\section*{Low-loss attenuation and the RC-to-LC crossover from one mode of a line}

\subsection*{Premises and conventions}

A uniform on-chip line is described by a voltage $V(x,t)$ and a current $I(x,t)$, counted positive along $+x$. Its series resistance $R>0$, inductance $L>0$, shunt conductance $G\ge 0$ and capacitance $C>0$ are per unit length and are taken to be independent of frequency and amplitude. The fields obey the telegrapher's equations
\begin{equation}
\frac{\partial V}{\partial x}=-RI-L\frac{\partial I}{\partial t},\qquad
\frac{\partial I}{\partial x}=-GV-C\frac{\partial V}{\partial t}.
\label{eq:tel}
\end{equation}
We write $Z_0=\sqrt{L/C}$ and $u=1/\sqrt{LC}$ for the impedance and wave speed of the lossless line. A driven wave varies as $e^{j\omega t-\gamma x}$, with $j^2=-1$, $\omega>0$ and $\gamma=\alpha+j\beta$. The attenuation constant $\alpha$ refers to the amplitude, so $1/\alpha$ is the distance over which the voltage of a travelling wave falls by a factor $e$.

\subsection*{The two-amplitude model}

Take a segment of length $\ell$, shorted at $x=0$ and open at $x=\ell$. Its lowest mode is
\begin{equation}
V=a(t)\sin kx,\qquad I=b(t)\cos kx,\qquad k=\frac{\pi}{2\ell},
\end{equation}
which satisfies $V(0,t)=0$ and $I(\ell,t)=0$. On substitution into Eq.~\eqref{eq:tel} the spatial factors cancel, so no other mode is excited and nothing has to be truncated:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}a\\ b\end{pmatrix}
=\begin{pmatrix}-G/C & k/C\\ -k/L & -R/L\end{pmatrix}
\begin{pmatrix}a\\ b\end{pmatrix}.
\label{eq:model}
\end{equation}
One real amplitude obeying a first-order linear equation with a constant coefficient cannot oscillate. Two amplitudes are therefore the fewest that can show both oscillation and relaxation.

Solutions proportional to $e^{st}$ require
\begin{equation}
(R+sL)(G+sC)+k^2=0.
\label{eq:char}
\end{equation}
Completing the square gives the two eigenvalues
\begin{equation}
s_\pm=-\sigma\pm\sqrt{\delta^2-u^2k^2},\qquad
\sigma=\frac12\left(\frac RL+\frac GC\right),\qquad
\delta=\frac12\left(\frac RL-\frac GC\right).
\label{eq:roots}
\end{equation}

\subsubsection*{Oscillating mode}

For $uk>|\delta|$ the mode rings at the angular frequency $\Omega=\sqrt{u^2k^2-\delta^2}$, and its envelope decays at the rate $\sigma$, whatever the value of $k$. Dividing this rate by the lossless speed gives, without approximation,
\begin{equation}
\alpha_0\equiv\frac{\sigma}{u}=\frac{R}{2Z_0}+\frac{GZ_0}{2}.
\label{eq:alpha0}
\end{equation}
The standing wave is a sum of two travelling waves with group velocity $d\Omega/dk=u^2k/\Omega$. We define the mode's decay per unit length by
\begin{equation}
\alpha_{\rm m}=\frac{\sigma}{d\Omega/dk}
=\alpha_0\sqrt{1-\frac{\delta^2}{u^2k^2}},
\label{eq:alpham}
\end{equation}
which tends to $\alpha_0$ for $uk\gg|\delta|$.

\subsubsection*{Relaxing mode}

Set $G=0$, so that $\sigma=\delta=R/2L$. The eigenvalues merge at the critical wavenumber and length
\begin{equation}
k_c=\frac{R}{2Z_0},\qquad \ell_c=\frac{\pi Z_0}{R}.
\label{eq:crit}
\end{equation}
The lowest mode of a segment whose total resistance $R\ell$ exceeds $\pi Z_0$ thus has two real eigenvalues and does not ring. For $k\ll k_c$ the fast eigenvalue tends to $-R/L$, and expanding the square root gives the slow one:
\begin{equation}
s_+=-\frac{k^2}{RC}\left(1+\frac{k^2}{4k_c^2}+\dots\right).
\label{eq:slow}
\end{equation}
The leading term contains no inductance. It is the decay rate of the profile $\sin kx$ under the diffusion equation $\partial_tV=D\,\partial_x^2V$ with $D=1/RC$.

\subsection*{Comparison with the driven line}

Inserting $e^{j\omega t-\gamma x}$ into Eq.~\eqref{eq:tel} gives
\begin{equation}
\gamma^2=(R+j\omega L)(G+j\omega C).
\label{eq:gamma}
\end{equation}
This is the model's Eq.~\eqref{eq:char} with $s=j\omega$ and $k^2=-\gamma^2$. The mode has a real wavenumber and decays in time, whereas the driven wave has a real frequency and decays in space.

Define $r=R/\omega L$, $g=G/\omega C$ and $\beta_0=\omega/u$, so that $\alpha_0=\beta_0(r+g)/2$. The imaginary and real parts of Eq.~\eqref{eq:gamma} are
\begin{equation}
\alpha\beta=\alpha_0\beta_0,\qquad \beta^2-\alpha^2=\beta_0^2(1-rg).
\label{eq:parts}
\end{equation}
Its modulus is $\alpha^2+\beta^2=\beta_0^2S$, where $S=\sqrt{(1+r^2)(1+g^2)}$. The wave that travels and decays along $+x$ therefore has
\begin{equation}
\alpha=\beta_0\sqrt{\frac{S-1+rg}{2}},\qquad
\beta=\beta_0\sqrt{\frac{S+1-rg}{2}}.
\label{eq:full}
\end{equation}
Since $S^2=(1+rg)^2+(r-g)^2$, we have $S\ge 1+rg$ and hence $\beta\ge\beta_0$. Equation~\eqref{eq:parts} then gives $\alpha\le\alpha_0$. Equality holds for $R/L=G/C$, which is the case $\delta=0$ of the model.

\subsubsection*{Low-loss limit}

For $R\ll\omega L$ and $G\ll\omega C$, Eq.~\eqref{eq:full} gives $\beta/\beta_0=1+(r-g)^2/8+\dots$, and Eq.~\eqref{eq:parts} turns this into
\begin{equation}
\alpha=\left(\frac{R}{2Z_0}+\frac{GZ_0}{2}\right)
\left[1-\frac{(r-g)^2}{8}+\dots\right].
\label{eq:lowloss}
\end{equation}
The omitted terms in the bracket are of fourth order in $r$ and $g$. A mode with $k=\beta_0$ has $\delta/uk=(r-g)/2$. Expanding Eq.~\eqref{eq:alpham} then reproduces both the leading term and the first correction of Eq.~\eqref{eq:lowloss}.

\subsubsection*{Diffusive limit and crossover}

For $G=0$, introduce the crossover frequency $\omega_c=R/L$ and the ratio $y=\omega/\omega_c=1/r$. Equation~\eqref{eq:full} becomes
\begin{equation}
\alpha=\alpha_D\left(\sqrt{1+y^2}-y\right)^{1/2},\qquad
\beta=\alpha_D\left(\sqrt{1+y^2}+y\right)^{1/2},\qquad
\alpha_D=\sqrt{\frac{\omega RC}{2}}.
\label{eq:cross}
\end{equation}
For $\omega\ll R/L$ the factors multiplying $\alpha_D$ are $1\mp y/2$ to first order, so in the limit
\begin{equation}
\alpha=\beta=\sqrt{\frac{\omega RC}{2}}.
\label{eq:diff}
\end{equation}
The model's slow eigenvalue gives the same result: $s=-k^2/RC$ turns into $\gamma^2=j\omega RC$, whose root is $(1+j)\alpha_D$.

The two limiting attenuations have the ratio $\alpha_D/\alpha_0=\sqrt{2y}$ and meet at $\omega=\omega_c/2$. At that frequency $\beta_0=k_c$. The RC and LC asymptotes of the driven line thus cross where a mode of wavenumber $\beta_0$ is critically damped.

The exact $\alpha$ and $\beta$ of Eq.~\eqref{eq:cross} are compared in the figure with the limits $\alpha_D$ and $\alpha_0$, for $G=0$ and fixed $R$, $L$ and $C$; in units of $\alpha_0$ and as functions of $y$, the curves are the same for every such line. At low frequency both follow $\alpha_D\propto\sqrt{\omega}$, while above the crossover $\alpha$ levels off at $\alpha_0$ and $\beta$ grows in proportion to $\omega$. The attenuation stays below both asymptotes and departs most from the lower of the two where they cross, reaching only 0.786 times their common value.

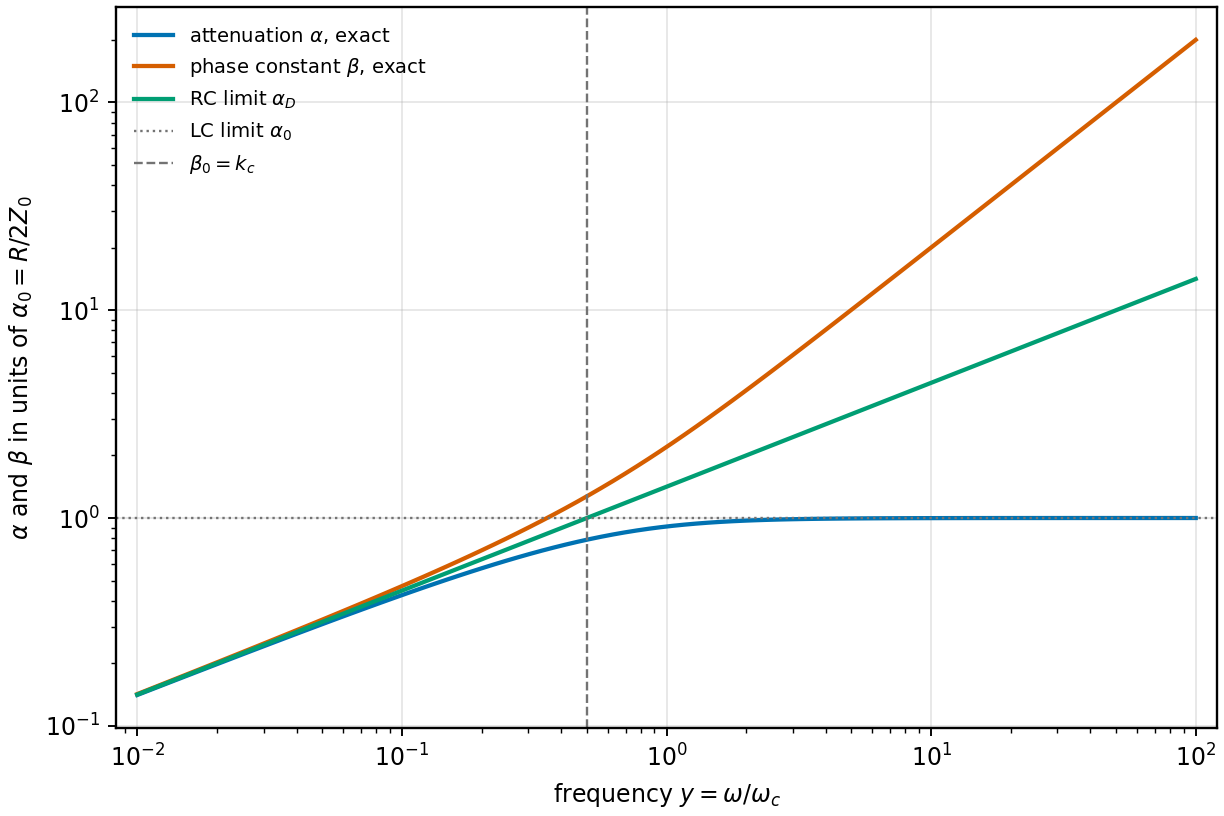

\subsection*{Numbers at 5 GHz}

We compare three model lines with the same assumed $L$ = 0.5 nH/mm and $C$ = 0.2 pF/mm, for which $Z_0$ = 50 $\Omega$ and $\omega L$ = 15.7 $\Omega$/mm.

\begin{itemize}
\item Line 1 stands for a narrow tungsten local interconnect. We assume a resistivity $\rho$ = 200 $\Omega$\,nm, a width $w$ = 40 nm, a height $h$ = 80 nm, uniform current density, a lossless return path and $G=0$. Then $R=\rho/wh$ = 62.5 $\Omega/\mu$m. The results belong to this model and are not data for tungsten.
\item Line 2 is placed at the crossover by choosing $R=\omega L$ and $G=0$.
\item Line 3 is a low-loss line with assumed $R$ = 1.5 $\Omega$/mm and $G$ = 0.05 S/m.
\end{itemize}

\begin{center}
\begin{tabular}{lccc}
\hline
 & Line 1 & Line 2 & Line 3\\
\hline
$r$ & 3979 & 1 & 0.0955\\
$g$ & 0 & 0 & 0.0080\\
$\alpha$ (mm$^{-1}$), Eq.~\eqref{eq:full} & 14.011 & 0.1430 & 0.016234\\
$\beta$ (mm$^{-1}$), Eq.~\eqref{eq:full} & 14.014 & 0.3452 & 0.31446\\
$\alpha_0$ (mm$^{-1}$), Eq.~\eqref{eq:alpha0} & 625 & 0.1571 & 0.016250\\
$\alpha_D$ (mm$^{-1}$), for $G=0$ & 14.012 & 0.2221 & --\\
\hline
\end{tabular}
\end{center}

On line 3, the mode with $k=\beta_0$ belongs to a segment of length 5 mm. It rings with an envelope decay time $1/\sigma$ = 0.615 ns, and Eq.~\eqref{eq:alpham} gives $\alpha_{\rm m}$ = 0.016234 mm$^{-1}$. The driven attenuation lies 0.095\% below $\alpha_0$, compared with 0.096\% from the correction term in Eq.~\eqref{eq:lowloss}.

On line 2, both limiting formulas overestimate the attenuation: $\alpha$ is 0.910 times $\alpha_0$ and 0.644 times $\alpha_D$.

Line 1 has $\omega_c/2\pi$ = 19.9 THz and is diffusive at 5 GHz. Its attenuation length is $1/\alpha$ = 71.4 $\mu$m, and the low-loss formula would overestimate $\alpha$ by a factor of 44.6. Its critical length is $\ell_c$ = 2.51 $\mu$m, so the lowest mode of a segment with $\ell$ = 50 $\mu$m relaxes without ringing. The slow time constant $-1/s_+$ is 12.657 ps from Eq.~\eqref{eq:roots}, against the diffusive value $4RC\ell^2/\pi^2$ = 12.665 ps.

If the short at $x=0$ is replaced by a voltage source, the solution with zero current at the open end is proportional to $\cosh\gamma(\ell-x)$, so
\begin{equation}
\frac{V(\ell)}{V(0)}=\frac{1}{\cosh\gamma\ell}.
\end{equation}
For this segment of line 1 at 5 GHz the magnitude is 0.928. It exceeds the travelling-wave factor $e^{-\alpha\ell}$ = 0.496 because the reflected wave is included. The denominator vanishes at $\gamma^2=-(\pi/2\ell)^2$, so the two eigenvalues of Eq.~\eqref{eq:model} are poles of the interconnect's transfer function.